# Thermochemical error of a calculated phase boundary: AlN and Al₂O₃ in H₂O, H₂ and N₂

## Premises and conventions

The boundary between the nitride and the oxide is set by the reaction

$$2\,\mathrm{AlN(s)}+3\,\mathrm{H_2O(g)}\rightleftharpoons \mathrm{Al_2O_3(s)}+\mathrm{N_2(g)}+3\,\mathrm{H_2(g)}. \tag{1}$$

All molar reaction quantities refer to reaction (1) as written, that is, to two moles of AlN. The premises are as follows.

1. The solids are pure and stoichiometric. Their chemical potentials are taken at the standard pressure $p^\circ$, so their activities equal 1.
2. The gases are ideal, with $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$.
3. The partial pressures are controlled quantities. Fixed gas composition means fixed mole fractions at fixed total pressure, hence fixed $p_i$.
4. AlN and Al₂O₃ are the two solids compared.
5. The standard reaction free energy $\Delta G^\circ(T)$ is twice continuously differentiable, and the standard reaction enthalpy $\Delta H^\circ$ is not zero at the boundary.

The error $e$ is defined as calculated value minus true value:

$$\Delta G^\circ_{\rm calc}(T)=\Delta G^\circ(T)+e(T), \tag{2}$$

where $e(T)$ is also twice continuously differentiable. A shift of the boundary means its calculated position minus its true position.

If $\Delta G^\circ$ is assembled from standard free energies of formation, H₂ and N₂ contribute zero by the convention for elements in their reference states. The errors of the three compounds then combine with the coefficients of reaction (1):

$$e=e_{\mathrm{Al_2O_3}}-2e_{\mathrm{AlN}}-3e_{\mathrm{H_2O}}. \tag{3}$$

## The boundary

Summing the chemical potentials with their stoichiometric coefficients, positive for products, gives the reaction free energy

$$\Delta G(T,Q)=\Delta G^\circ(T)+RT\ln Q,\qquad Q=\frac{p_{\mathrm{N_2}}}{p^\circ}\left(\frac{p_{\mathrm{H_2}}}{p_{\mathrm{H_2O}}}\right)^3. \tag{4}$$

The standard pressure cancels between the three moles of H₂ and the three moles of H₂O, and one factor remains with N₂. For $\Delta G<0$ the oxide is the stable solid of the pair, and for $\Delta G>0$ the nitride is. The boundary is $\Delta G=0$, or

$$\ln Q_b(T)=-\frac{\Delta G^\circ(T)}{RT}. \tag{5}$$

## Shift at fixed temperature

Inserting (2) in (5) and subtracting the true boundary gives

$$\delta\ln Q_b=-\frac{\Delta G^\circ+e}{RT}+\frac{\Delta G^\circ}{RT}=-\frac{e}{RT}. \tag{6}$$

No expansion was made, so (6) holds for any size of $e$.

On an axis of water pressure, with $p_{\mathrm{H_2}}$ and $p_{\mathrm{N_2}}$ fixed, equation (4) gives $\delta\ln Q_b=-3\,\delta\ln p_{\mathrm{H_2O}}$. Therefore

$$\delta\ln p_{\mathrm{H_2O}}=+\frac{e}{3RT}. \tag{7}$$

A positive error makes oxidation appear less favourable, and the calculated boundary lies at a higher water pressure.

## Shift at fixed gas composition

Let $T_b$ be the true boundary temperature for a given $Q$. To order the expansion, replace $e$ by $\lambda e$, where $\lambda$ is a dimensionless parameter. The boundary temperature $T(\lambda)$ satisfies

$$F(T)+\lambda e(T)=0,\qquad F(T)=\Delta G^\circ(T)+RT\ln Q,\qquad F(T_b)=0. \tag{8}$$

At constant $Q$, the relation $d\Delta G^\circ/dT=-\Delta S^\circ$ gives

$$F'(T_b)=-\Delta S^\circ+R\ln Q.$$

The boundary condition supplies $R\ln Q=-\Delta G^\circ/T_b$. With $\Delta G^\circ=\Delta H^\circ-T_b\Delta S^\circ$ this becomes

$$F'(T_b)=-\Delta S^\circ-\frac{\Delta H^\circ-T_b\Delta S^\circ}{T_b}=-\frac{\Delta H^\circ(T_b)}{T_b}. \tag{9}$$

The entropy has cancelled. Since $\Delta H^\circ(T_b)\neq0$, the implicit function theorem ensures a differentiable solution $T(\lambda)$ near $\lambda=0$ with $T(0)=T_b$. Differentiating (8) at $\lambda=0$ gives

$$F'(T_b)\,\frac{dT}{d\lambda}+e(T_b)=0 .$$

With (9), the shift to first order in the error is

$$\boxed{\;\delta T_b=\frac{T_b\,e(T_b)}{\Delta H^\circ(T_b)}\;} \tag{10}$$

The derivative of $e$ does not enter at this order: it is multiplied by $\lambda$, which vanishes at the point of differentiation.

The same result follows from the slope of the boundary. Differentiating (5) gives the van 't Hoff relation

$$\frac{d\ln Q_b}{dT}=\frac{\Delta H^\circ}{RT^2}. \tag{11}$$

By (6), the calculated curve is displaced by $-e/RT$ along the $\ln Q$ axis. To return to the original $Q$, the temperature must change so that $(\Delta H^\circ/RT_b^2)\,\delta T_b=e/RT_b$, which is (10).

Three consequences follow.

- **Sign.** For an exothermic reaction, $\Delta H^\circ<0$, a positive $e$ lowers the calculated boundary temperature. For an endothermic reaction it raises it.
- **Normalisation.** Multiplying reaction (1) by a factor multiplies $e$, $\Delta H^\circ$ and $\ln Q$ by that factor. The shift $\delta T_b$ is unchanged.
- **Use of calculated data.** The calculated boundary temperature and reaction enthalpy differ from the true ones by terms of first order in $\lambda$. Inserting them in (10) changes $\delta T_b$ at second order.

## The next term

Let $e$ now be independent of temperature, and let $\Delta G^\circ$ be three times continuously differentiable. With the standard reaction heat capacity $\Delta C_p^\circ$,

$$F''(T)=-\frac{d\Delta S^\circ}{dT}=-\frac{\Delta C_p^\circ}{T}.$$

Expanding $F(T_b+\delta T)+e=0$ to second order gives

$$e-\frac{\Delta H^\circ}{T_b}\,\delta T-\frac{\Delta C_p^\circ}{2T_b}\,(\delta T)^2=0 .$$

Substituting the first-order shift in the quadratic term yields

$$\delta T=\frac{T_b e}{\Delta H^\circ}\left[1-\frac{\Delta C_p^\circ\,T_b\,e}{2(\Delta H^\circ)^2}\right]+O(e^3). \tag{12}$$

If $\Delta C_p^\circ=0$ throughout the interval, $F$ is linear in temperature and equals $\Delta H^\circ(1-T/T_b)$. Solving $F+e=0$ then gives $T=T_b(1+e/\Delta H^\circ)$, so (10) holds without a higher-order term, provided that $1+e/\Delta H^\circ>0$.

## Numerical illustration

Consider a model of reaction (1) whose true boundary is at $T_b=$ 1400 K. The hydrogen and nitrogen pressures are 50000 Pa and 50000 Pa, and $p^\circ=$ 100000 Pa. The thermochemical parameters are assumed:

| Assumed quantity | Value |
|---|---|
| $\Delta H^\circ(T_b)$ | −310 kJ/mol |
| $\Delta S^\circ(T_b)$ | 30 J/(mol K) |
| $\Delta C_p^\circ$, constant | 20 J/(mol K) |
| $e_{\mathrm{Al_2O_3}}$ | 4 kJ/mol |
| $e_{\mathrm{AlN}}$ | −3 kJ/mol |
| $e_{\mathrm{H_2O}}$ | 0 |

The three errors are taken as independent of temperature. All results below are those of this model.

**Error of the reaction.** Equation (3) gives $e=$ 10 kJ/mol.

**True boundary.** Equation (5) gives $\ln Q_b=$ 30.2. Solving (4) for the water pressure,

$$p_{\mathrm{H_2O}}=p_{\mathrm{H_2}}\left(\frac{p_{\mathrm{N_2}}}{p^\circ}\right)^{1/3}\exp\left(-\frac{\ln Q_b}{3}\right),$$

gives 1.66 Pa.

**Shift at fixed temperature.** Equation (6) gives $\delta\ln Q_b=$ −0.859. By (7), the calculated boundary pressure of water is larger by a factor of 1.33, which places it at 2.21 Pa.

**Shift at fixed gas composition.** With the gas held at the true boundary composition, equation (10) gives $\delta T_b=$ -45.16 K. For comparison, constant $\Delta C_p^\circ$ implies

$$\Delta G^\circ(T)=\Delta H^\circ(T_b)-T\Delta S^\circ(T_b)+\Delta C_p^\circ\left[T-T_b-T\ln\frac{T}{T_b}\right].$$

Solving $\Delta G^\circ(T)+e+RT\ln Q=0$ numerically with this function gives a shift of -45.09 K. The second-order term in (12) contributes 0.07 K.

The calculated boundary therefore lies at 1354.9 K instead of 1400 K. Between these temperatures, at the fixed gas composition, the calculated diagram assigns AlN as the stable solid, whereas the error-free model gives Al₂O₃.

The true and the calculated boundary are compared in the plot of water pressure against temperature, with $p_{\mathrm{H_2}}=$ 50000 Pa and $p_{\mathrm{N_2}}=$ 50000 Pa held fixed. Along the vertical line the calculated boundary lies at a higher water pressure, and along the horizontal line it lies at a lower temperature. In the strip between the curves the calculated diagram gives AlN and the error-free model Al₂O₃.

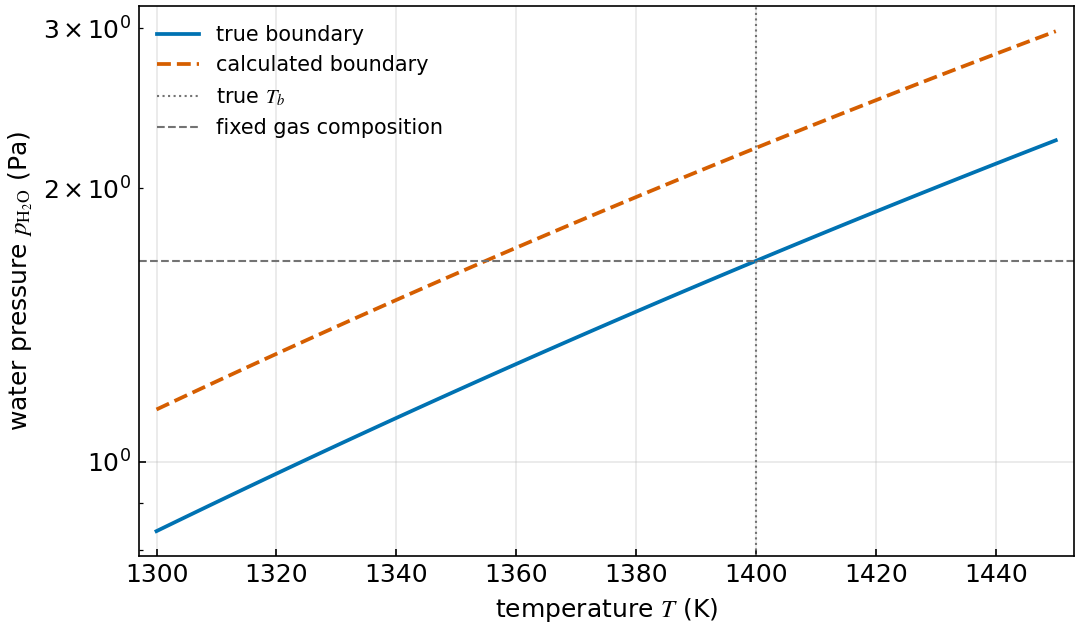

